# Response of the Hartree–Fock band of the electron gas at $r_s=$ 2.07

## 1. Model and conventions

- The conduction electrons of aluminium are modelled as a uniform gas on a rigid, uniform neutralising background. The density parameter $r_s=$ 2.07 is given. Energies and densities of states below belong to this model.
- Hartree atomic units: lengths in $a_0$, energies in $E_h$. Values in eV are converted.
- Restricted Hartree–Fock at zero temperature: each plane wave with $k<k_F$ holds two electrons. The Hartree potential cancels the background.
- The density fixes the Fermi wave number:

$$\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2}\quad\Rightarrow\quad k_F=\frac{(9\pi/4)^{1/3}}{r_s}.$$

- Here $k_F=$ 0.927 $a_0^{-1}$. Write $x=k/k_F$.
- Width $W=\varepsilon(k_F)-\varepsilon(0)$. Density of states $g$ is per volume, both spins included.

**Question.** One condition is changed at a time:

1. the metal is heated by 100 K;
2. it is put under a hydrostatic pressure of 1 GPa;
3. a fraction $a=$ 0.25 of the exchange operator is kept;
4. the exchange interaction is cut off at a pair distance $R$.

In which direction, and by how much, do $W$ and the density of states at the Fermi level respond?

## 2. The band

Exchange acts between equal spins:

$$\Sigma(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}.$$

The angular integral is

$$\int_{-1}^{1}\frac{du}{k^2+q^2-2kqu}=\frac{1}{kq}\ln\left|\frac{k+q}{k-q}\right|,$$

which leaves

$$\Sigma(k)=-\frac{1}{\pi k}\int_0^{k_F}q\,\ln\left|\frac{k+q}{k-q}\right|dq .$$

With $q=k_Ft$ and $L=\ln|(1+x)/(1-x)|$,

$$\int_0^1 t\,\ln\left|\frac{x+t}{x-t}\right|dt=x+\frac{1-x^2}{2}L .$$

The band is therefore

$$\boxed{\varepsilon(k)=\frac{k^2}{2}-\frac{2k_F}{\pi}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\,L}$$

**Width.** $F(0)=1$ and $F(1)=1/2$, so

$$W=\frac{k_F^2}{2}+\frac{k_F}{\pi}.$$

The first term is the free-electron width, the second comes from exchange. Numerically: 11.7 eV + 8.03 eV = 19.7 eV.

**Exchange energy.** Half the average of $\Sigma$ over the occupied sphere counts each pair once. With $\int_0^1x^2F\,dx=1/4$,

$$e_x=\frac12\int_0^1 3x^2\,\Sigma\,dx=-\frac{3k_F}{4\pi}.$$

This is −6.02 eV per electron.

## 3. Slope and density of states

Differentiate $F$:

$$F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}L .$$

Define $D(x)=-2F'(x)$. Then

$$v(k)=\frac{d\varepsilon}{dk}=k+\frac{D(x)}{\pi},\qquad D(x)=\frac{1+x^2}{2x^2}L-\frac1x .$$

*Sign of $D$.* For $0<x<1$, $L>2x$ gives $D>x$. For $x>1$, $L>2/x$ gives $D>1/x^3$. So $D>0$, the band rises monotonically, and each energy belongs to one $k$. Counting states in a shell gives

$$g=\frac{k^2}{\pi^2v(k)},\qquad s\equiv\frac{g}{g_0}=\frac{k}{v(k)}<1,$$

where $g_0=k/\pi^2$ is the free-electron value at the same $k$.

*Near the Fermi sphere.* Let $\delta=|x-1|$. As $\delta\to0$,

$$v\to k_F+\frac1\pi\left(\ln\frac2\delta-1\right).$$

The slope diverges as $-\ln|k-k_F|/\pi$, hence $g\to0$.

*In terms of energy.* Let $\eta=|\varepsilon-\varepsilon_F|$ in hartree. To leading order $\eta\simeq(k_F/\pi)\,\delta\ln(1/\delta)$, so $\ln(1/\eta)/\ln(1/\delta)\to1$ and

$$g\simeq\frac{k_F^2}{\pi\ln(1/\eta)}.$$

The density of states vanishes logarithmically at the Fermi level. Values just inside the sphere:

| $\delta$ | $v$ (a.u.) | $s=g/g_0$ |
|---|---|---|
| 0.1 | 1.53 | 0.546 |
| 0.01 | 2.30 | 0.399 |
| 0.001 | 3.03 | 0.306 |

## 4. The same band in real space

Exchange can also be summed over pair distances. This form uses the one-spin density matrix, with $y=k_Fr$:

$$\rho(r)=\int_{q<k_F}\frac{d^3q}{(2\pi)^3}e^{i\mathbf q\cdot\mathbf r}=\frac{k_F^3}{2\pi^2}\,\frac{j_1(y)}{y}.$$

Here $j_0(y)=\sin y/y$ and $j_1(y)=(\sin y-y\cos y)/y^2=-j_0'(y)$. Transforming $-\rho(r)/r$ to wave number $k$ gives

$$F(x)=\int_0^\infty j_1(y)\,j_0(xy)\,dy .$$

For the slope at $x=1$, use $\partial_xj_0(xy)=-y\,j_1(xy)$. The integrand becomes $-y\,j_1(y)^2$, which tends to $-\cos^2y/y$ at large $y$. Its integral diverges logarithmically. The zero in $g$ thus comes from exchange at large pair distance.

## 5. Prediction by reasoning

**Heating.** The lattice expands, $r_s$ grows and $k_F$ falls. Both parts of $W$ fall: one as $k_F^2$, the other as $k_F$. The relative fall lies between one and two times the linear strain. The coefficient $1/\pi$ of the logarithm contains no density, so $g(\varepsilon_F)$ stays zero.

**Pressure.** The lattice shrinks and $k_F$ rises. $W$ grows, and $g(\varepsilon_F)$ again stays zero.

**Fraction of exchange.** The exchange part of $W$ is multiplied by $a$, so the band narrows. The logarithm is weakened but survives for every $a>0$, so $g(\varepsilon_F)$ stays zero. The dip becomes narrower: a weaker logarithm needs a smaller $\delta$ to reach the same slope.

**Cutoff.** The large distances that build the logarithm are removed. The slope at $k_F$ becomes finite and $g(\varepsilon_F)$ becomes nonzero. A larger $R$ restores part of the logarithm and lowers the density of states again. The sign of the width change is left to the calculation, since the density matrix oscillates with $r$.

## 6. Calculation

### Heating by 100 K

Premises: fixed number of conduction electrons per atom; step occupation kept, so that temperature acts through the density; expansion coefficient constant over the interval.

Compiled value for Al at 293 K: $\alpha=$ 23.1 ppm/K (Kaye and Laby Online). The radius $r_s$ scales with the lattice parameter, so its relative change is $\alpha\,\Delta T=$ 0.231 %.

From $W=k_F^2/2+k_F/\pi$ and $k_F\propto1/r_s$,

$$\frac{d\ln W}{d\ln r_s}=-\frac{k_F^2+k_F/\pi}{W}=-(1+f),\qquad f=\frac{k_F^2/2}{W}.$$

The free-electron share is $f=$ 0.593. Since $0<f<1$, the factor lies between 1 and 2, as predicted.

- Linear estimate: $\Delta W=$ −0.0726 eV.
- Difference of the full formula at the two densities: −0.0724 eV.

Away from the Fermi level, at fixed $x$, $D(x)$ is constant and $d\ln v/d\ln k_F=k/v=s$. Hence

$$\frac{d\ln g}{d\ln r_s}=-(2-s).$$

At $\delta=$ 0.001 inside the sphere, the full formula changes $g$ by −0.390 %. At $\delta=0$ it remains zero.

### Pressure of 1 GPa

Premises: linear elasticity of a cubic crystal, with electrons per atom fixed. Equal strains $e$ along the three axes give the stress $(C_{11}+2C_{12})e=-p$, so

$$\frac{\Delta r_s}{r_s}=-\frac{p}{C_{11}+2C_{12}}.$$

Compiled room-temperature values for Al (Blaschke): $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa. The relative change of $r_s$ is −0.439 %.

- Linear estimate: $\Delta W=$ 0.138 eV.
- Full formula: 0.139 eV.

*Compensation.* In linear response, heating and pressure cancel in $r_s$, and with it in the whole model band, when

$$p^*=\alpha\,\Delta T\,(C_{11}+2C_{12}).$$

With the elastic constants held fixed, $p^*=$ 0.526 GPa for the heating above.

### Exchange fraction $a=$ 0.25

Premise: the removed exchange is replaced by a local potential that depends on the density. In the uniform gas this potential is constant and shifts all levels equally. Then

$$W_a=\frac{k_F^2}{2}+a\frac{k_F}{\pi},\qquad v_a=k+\frac{a}{\pi}D(x).$$

The width changes by $-(1-a)k_F/\pi=$ −6.02 eV.

At $\delta=$ 0.001 inside the sphere, $g/g_0$ changes from 0.306 to 0.638. At the Fermi level it is zero in both cases.

How much closer must one go for the same exchange contribution to the slope? Equate the leading forms:

$$a\left(\ln\frac{2}{\delta_a}-1\right)=\ln\frac2\delta-1\quad\Rightarrow\quad\delta_a=\frac2e\left(\frac{e\,\delta}{2}\right)^{1/a}.$$

For $\delta=$ 0.001 this gives $\delta_a=$ 2.51 × 10⁻¹². The fraction enters as an exponent: the zero survives, but the region of strong suppression contracts as a power.

Both curves fall towards the Fermi sphere, but the one for reduced exchange reaches the marked level $g/g_0=$ 0.306 only near $\delta=$ 2.51 × 10⁻¹², while full exchange reaches it at $\delta=$ 0.001. Plotted is $g/g_0$ just inside the sphere against $\delta$, for $a=1$ and $a=$ 0.25, with $r_s=$ 2.07 held fixed.

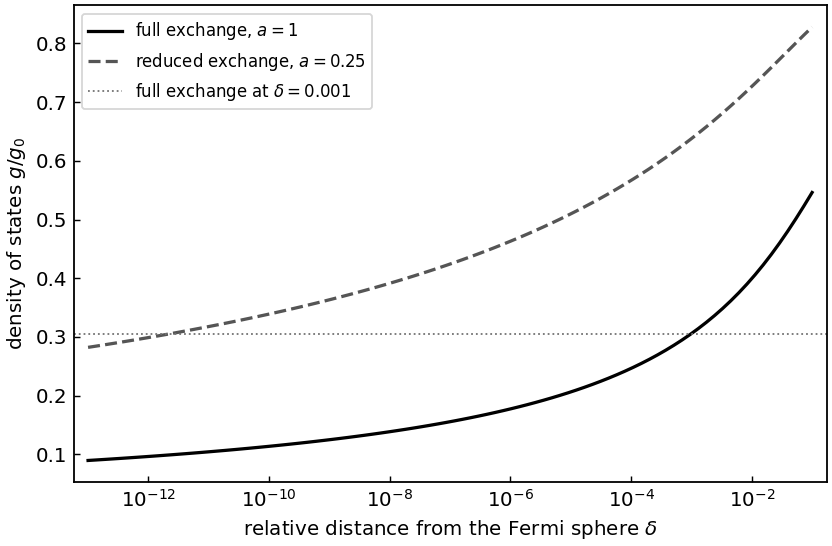

### Exchange cut off at $R$

Premises: the interaction in the exchange operator is $1/r$ for $r<R$ and zero beyond; the sphere $k<k_F$ stays occupied. With $X=k_FR$,

$$F_R(x)=\int_0^Xj_1(y)\,j_0(xy)\,dy .$$

**Width.** Since $j_1=-j_0'$,

$$F_R(0)=1-j_0(X),\qquad F_R(1)=\tfrac12\left[1-j_0(X)^2\right].$$

Their difference is $\tfrac12[1-j_0(X)]^2$, so

$$W_R=\frac{k_F^2}{2}+\frac{k_F}{\pi}\left[1-j_0(X)\right]^2 .$$

The change is $-(k_F/\pi)\,j_0(X)\,[2-j_0(X)]$. Since $j_0<1$ for $X>0$, its sign is opposite to that of $\sin(k_FR)$. A cutoff can narrow or widen the band.

**Slope.** At the Fermi sphere $v_R=k_F+(2/\pi)S(X)$, with

$$S(X)=\int_0^Xy\,j_1(y)^2dy=\frac12\left[\ln 2X+\gamma-\mathrm{Ci}(2X)\right]+\frac{\sin2X}{2X}-\frac{\sin^2X}{2X^2}-\frac12 .$$

Here $\gamma$ is Euler's constant and $\mathrm{Ci}$ the cosine integral. The right side vanishes as $X\to0$, and its derivative is $X\,j_1(X)^2\ge0$. So $v_R$ does not decrease with $R$, and the share of the sphere $k=k_F$ in the density of states,

$$g_R=\frac{k_F^2}{\pi^2v_R},$$

is finite and does not increase with $R$.

| $R$ ($a_0$) | $j_0(k_FR)$ | $W_R-W$ (eV) | $v_R$ (a.u.) | $g_R/g_0$ |
|---|---|---|---|---|
| 10 | 0.0165 | −0.263 | 1.72 | 0.540 |
| 20 | −0.0163 | 0.264 | 1.94 | 0.478 |
| 40 | −0.0155 | 0.251 | 2.16 | 0.429 |

The first cutoff narrows the band, the other two widen it. The density of states falls down the table.

**Approach to zero.** For large $X$,

$$v_R\to k_F+\frac1\pi\left(\ln 2k_FR+\gamma-1\right).$$

Doubling $R$ then adds $\ln2/\pi=$ 0.221 a.u. to the slope. The last two rows differ by 0.221 a.u.

Comparison with the uncut slope of section 3 gives an equivalent distance from the Fermi sphere:

$$\delta_R=\frac{e^{-\gamma}}{k_FR},\qquad |k-k_F|=\frac{e^{-\gamma}}{R}.$$

To leading order, the cut band has at $k_F$ the slope that the full band has at this distance. Letting $R\to\infty$ moves the point onto the sphere and brings back the zero.

## 7. Answer

| Change | $\Delta W$ (eV) | Density of states at $\varepsilon_F$ |
|---|---|---|
| heating by 100 K | −0.0724 | stays zero |
| pressure of 1 GPa | 0.139 | stays zero |
| exchange fraction 0.25 | −6.02 | stays zero, narrower dip |
| cutoff at 10 $a_0$ | −0.263 | becomes finite |
| cutoff at 20 $a_0$ | 0.264 | becomes finite, lower than at 10 $a_0$ |

Density and exchange strength change the width and the shape of the dip but leave the zero in place. A finite exchange range removes it.